\section{A misplaced crossover in the Casimir--Polder potential}

The dispersion energy of two atoms passes from an $R^{-6}$ to an $R^{-7}$ law as their separation $R$ grows. The attempt below places this crossover at the transition wavelength, and it is wrong.

\subsection*{Premises}

Two isotropic ground-state atoms $A$ and $B$ are at rest in vacuum at zero temperature. Their charge clouds do not overlap, they couple to the field through their electric dipoles, and the energy is taken to fourth order in this coupling, the order of two-photon exchange. Polarizabilities are volumes, that is, SI polarizabilities divided by $4\pi\varepsilon_0$. The energy is then given by the Casimir--Polder integral over imaginary frequencies $iu$,
\begin{equation}
U(R)=-\frac{\hbar}{2\pi}\int_0^\infty du\,\alpha_A(iu)\,\alpha_B(iu)\,\mathrm{tr}\,T^2,
\qquad
T_{kl}=\Bigl(\partial_k\partial_l-\frac{u^2}{c^2}\,\delta_{kl}\Bigr)\frac{e^{-uR/c}}{R}.
\end{equation}
With $x=uR/c$, the tensor $T$ has the eigenvalue $2(1+x)e^{-x}/R^3$ along the interatomic axis and the eigenvalue $-(1+x+x^2)e^{-x}/R^3$ twice across it. Summing their squares gives
\begin{equation}\label{eq:cp}
U(R)=-\frac{\hbar}{\pi R^6}\int_0^\infty du\,\alpha_A(iu)\,\alpha_B(iu)\,K(x),
\qquad
K(x)=e^{-2x}\bigl(3+6x+5x^2+2x^3+x^4\bigr).
\end{equation}

Each atom $j=A,B$ is modelled by one transition, of angular frequency $\omega_j=2\pi c/\lambda_j$, and a static polarizability volume $a_j$:
\begin{equation}
\alpha_j(iu)=\frac{a_j}{1+u^2/\omega_j^2}.
\end{equation}
Define a mean frequency and the corresponding wavelength by
\begin{equation}
\bar\omega=\frac{2\omega_A\omega_B}{\omega_A+\omega_B},
\qquad
\bar\lambda=\frac{2\pi c}{\bar\omega}=\frac{\lambda_A+\lambda_B}{2}.
\end{equation}
With $t=u/\bar\omega$ and $p_j=\lambda_j/\bar\lambda$, so that $p_A+p_B=2$, the product of the polarizabilities is $a_Aa_B\,g(t)$, where
\begin{equation}\label{eq:g}
g(t)=\frac{1}{(1+p_A^2t^2)(1+p_B^2t^2)},
\qquad
\int_0^\infty g(t)\,dt=\frac{\pi}{2(p_A+p_B)}=\frac{\pi}{4}.
\end{equation}

Two such model atoms stand in for an Rb--Cs pair at a separation of 1000 nm. The assumed wavelengths are 800 nm for $A$ and 900 nm for $B$, and the assumed volumes are 50~\AA$^3$ and 60~\AA$^3$. The mean wavelength is then 850 nm. All numerical results belong to this model.

\subsection*{The wrong attempt}

At short distance the kernel is replaced by $K(0)=3$. Equations \eqref{eq:cp} and \eqref{eq:g} then give the London law
\begin{equation}\label{eq:c6}
U\simeq-\frac{C_6}{R^6},
\qquad
C_6=\frac{3\hbar}{\pi}\int_0^\infty du\,\alpha_A(iu)\,\alpha_B(iu)=\frac34\,\hbar\bar\omega\,a_Aa_B ,
\end{equation}
and $C_6$ is 0.00328 eV\,nm$^6$.

The attempt now argues that the interaction is instantaneous as long as light crosses the gap within one period of the dipoles, $R/c<2\pi/\bar\omega$. It therefore puts the crossover at
\begin{equation}\label{eq:slip}
R_c=\bar\lambda\qquad\text{(wrong)}.
\end{equation}
Beyond $R_c$ it lets the energy fall with one more power of $R$, and it joins the two laws continuously:
\begin{equation}\label{eq:wrong}
U_{\mathrm w}(R)=-\frac{C_6}{R^6}\,\min\Bigl(1,\frac{\bar\lambda}{R}\Bigr)\qquad\text{(wrong)}.
\end{equation}
The given separation exceeds $\bar\lambda$, so the second branch applies. The wrong answer is an energy of −2.79 × 10⁻²¹ eV, which would mean that retardation weakens the London energy, −3.28 × 10⁻²¹ eV, by 15\,\%.

\subsection*{The symptom}

Equation \eqref{eq:wrong} has the right sign, dimension and limiting powers of $R$, but it breaks a bound. The kernel $K$ is positive, and $\alpha_j(iu)<a_j$ for $u>0$. Replacing both polarizabilities in Eq.~\eqref{eq:cp} by their static values therefore increases the integral. From $\int_0^\infty x^me^{-2x}dx=m!/2^{m+1}$,
\begin{equation}\label{eq:area}
\int_0^\infty K(x)\,dx=\frac32+\frac32+\frac54+\frac34+\frac34=\frac{23}{4},
\end{equation}
and with $du=c\,dx/R$ it follows that at every separation
\begin{equation}\label{eq:bound}
|U(R)|<\frac{C_7}{R^7},
\qquad
C_7=\frac{23\,\hbar c\,a_Aa_B}{4\pi}.
\end{equation}
The outer branch of the attempt has instead the coefficient
\begin{equation}
C_6\bar\lambda=\frac{3\pi}{2}\,\hbar c\,a_Aa_B=\frac{6\pi^2}{23}\,C_7 .
\end{equation}
At the given separation the bound on $|U|$ is 1.08 × 10⁻²¹ eV, and the attempt exceeds it by the factor 2.57. It binds the atoms more strongly than if they responded with their full static polarizability at every frequency. The factor $6\pi^2/23$ contains no atomic parameter, so no other choice of wavelengths or volumes removes the contradiction.

\subsection*{The faulty line}

The fault lies in Eq.~\eqref{eq:slip}. In Eq.~\eqref{eq:cp} the polarizabilities fall off on the frequency scale $\bar\omega$, whereas the exponential $e^{-2uR/c}$ falls off on the scale $c/2R$. The times to be compared are thus $2R/c$ and $1/\bar\omega$, and their ratio is
\begin{equation}\label{eq:s}
s=\frac{2R/c}{1/\bar\omega}=\frac{4\pi R}{\bar\lambda}.
\end{equation}
The attempt lost a factor 2 by counting one passage, although each of the two tensors $T$ carries a factor $e^{-uR/c}$. It lost a further $2\pi$ by using the period in place of $1/\bar\omega$. The two times are equal at $R_0=\bar\lambda/4\pi$, which is 67.6 nm.

At $R=\bar\lambda$ the ratio $s$ has already reached $4\pi$. At the frequency $u=\bar\omega$, where $g$ is still 0.250, the kernel has then dropped to the fraction 0.00267 of $K(0)$. The replacement $K\to3$, which the attempt keeps up to this distance, has no basis there.

\subsection*{The mended derivation}

Keeping the kernel and writing $x=st/2$ turns Eq.~\eqref{eq:cp} into
\begin{equation}\label{eq:F}
U(R)=-\frac{C_6}{R^6}\,F(s),
\qquad
F(s)=\frac{4}{3\pi}\int_0^\infty dt\,g(t)\,K(st/2).
\end{equation}
The derivative of the kernel,
\begin{equation}
K'(x)=-2x\,(1+2x+x^3)\,e^{-2x},
\end{equation}
is negative for $x>0$, so $F$ decreases monotonically. For $s\to0$ the integrand is bounded by $3g$, and dominated convergence gives $F\to1$, which is Eq.~\eqref{eq:c6}. For large $s$ take $x$ as the integration variable. The integrand is then bounded by $K$, and Eq.~\eqref{eq:area} gives
\begin{equation}\label{eq:far}
sF(s)=\frac{8}{3\pi}\int_0^\infty dx\,g(2x/s)\,K(x)\;\longrightarrow\;\frac{46}{3\pi}
\qquad(s\to\infty).
\end{equation}
The bound \eqref{eq:bound} is therefore also the long-distance asymptote,
\begin{equation}
U\simeq-\frac{23\,\hbar c\,a_Aa_B}{4\pi R^7}\qquad(2R/c\gg1/\bar\omega).
\end{equation}
The crossover, defined as the intersection of the two asymptotes, lies at
\begin{equation}\label{eq:cross}
s_\times=\frac{46}{3\pi},
\qquad
R_\times=\frac{C_7}{C_6}=\frac{23\,c}{3\pi\bar\omega}=\frac{23}{6\pi^2}\,\bar\lambda .
\end{equation}
This is 0.388 of the mean wavelength, or 330 nm. The comparison of times supplies the variable $s$, and the integral supplies the value $s_\times$, which is 4.88. Joining the two laws at $R_0$ would make the $R^{-7}$ coefficient too small by that factor.

The progress of the crossover is measured by the local exponent, which follows from Eq.~\eqref{eq:F} by differentiating under the integral:
\begin{equation}\label{eq:n}
n=-\frac{d\ln|U|}{d\ln R}
=6-\frac{\int_0^\infty dt\,g(t)\,xK'(x)}{\int_0^\infty dt\,g(t)\,K(x)},
\qquad x=\frac{st}{2}.
\end{equation}

\subsection*{The size of the error}

Numerical integration of Eqs.~\eqref{eq:F} and \eqref{eq:n} gives the following values for the model pair.

\begin{center}
\begin{tabular}{lccccc}
\hline
Separation & $R$ (nm) & $s$ & $F$ & $n$ & $U_{\mathrm w}/U$ \\
\hline
$R_0$ & 67.6 & 1 & 0.952 & 6.08 & 1.05 \\
$R_\times$ & 330 & 4.88 & 0.646 & 6.49 & 1.55 \\
$\bar\lambda$ & 850 & 12.6 & 0.347 & 6.81 & 2.89 \\
given & 1000 & 14.8 & 0.303 & 6.85 & 2.81 \\
\hline
\end{tabular}
\end{center}

The exponent is about halfway between 6 and 7 at $R_\times$. At $\bar\lambda$, where the attempt lets retardation begin, more than half of the London energy is already lost.

Where does the attempt part from the full result, and does it ever return? The plot shows the energy divided by the London energy $-C_6/R^6$ against $R$ for the model pair, with $\lambda_A$ = 800 nm and $\lambda_B$ = 900 nm: the full result $F$ bends smoothly around $R_\times$ and stays below both of its asymptotes. The attempt keeps the London value up to $\bar\lambda$ and then runs parallel to the true $R^{-7}$ asymptote, above it by the factor $6\pi^2/23$, or 2.57.

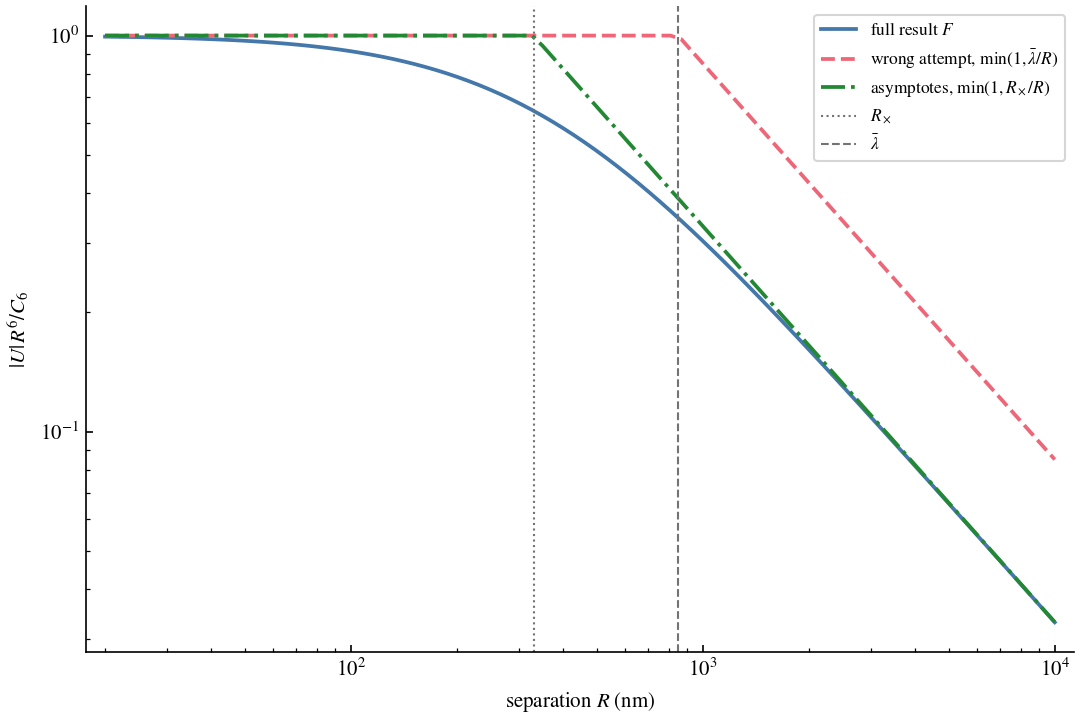

At 1000 nm the mended energy is −9.94 × 10⁻²² eV, against the wrong value of −2.79 × 10⁻²¹ eV. Retardation weakens the London energy by 70\,\%, not by 15\,\%, and the attempt overestimates the attraction by the factor 2.81. For $R\ge\bar\lambda$ the error separates into two factors,
\begin{equation}\label{eq:error}
\frac{U_{\mathrm w}}{U}=\frac{6\pi^2}{23}\cdot\frac{C_7/R^7}{|U|}.
\end{equation}
The first, 2.57, comes from the misplaced crossover. The second, here 1.09, comes from using an asymptote at a finite distance.

The second factor can be bounded without numerical integration. Since $1/(1+y)\ge e^{-y}\ge1-y$ for $y\ge0$, one has $g(t)\ge1-(p_A^2+p_B^2)t^2$. Inserting this in the integral of Eq.~\eqref{eq:far} and using $\int_0^\infty x^2K\,dx=129/8$ gives
\begin{equation}
1-\delta\le\frac{|U|}{C_7/R^7}<1,
\qquad
\delta=\frac{129}{46}\,\frac{\lambda_A^2+\lambda_B^2}{4\pi^2R^2}.
\end{equation}
At the given separation $\delta$ is 0.103, which confines $U_{\mathrm w}/U$ between 2.57 and 2.87, in agreement with the table. As $R\to\infty$, $\delta$ vanishes and the ratio \eqref{eq:error} tends to $6\pi^2/23$, so the error of placing the crossover at the wavelength persists at arbitrarily large separation.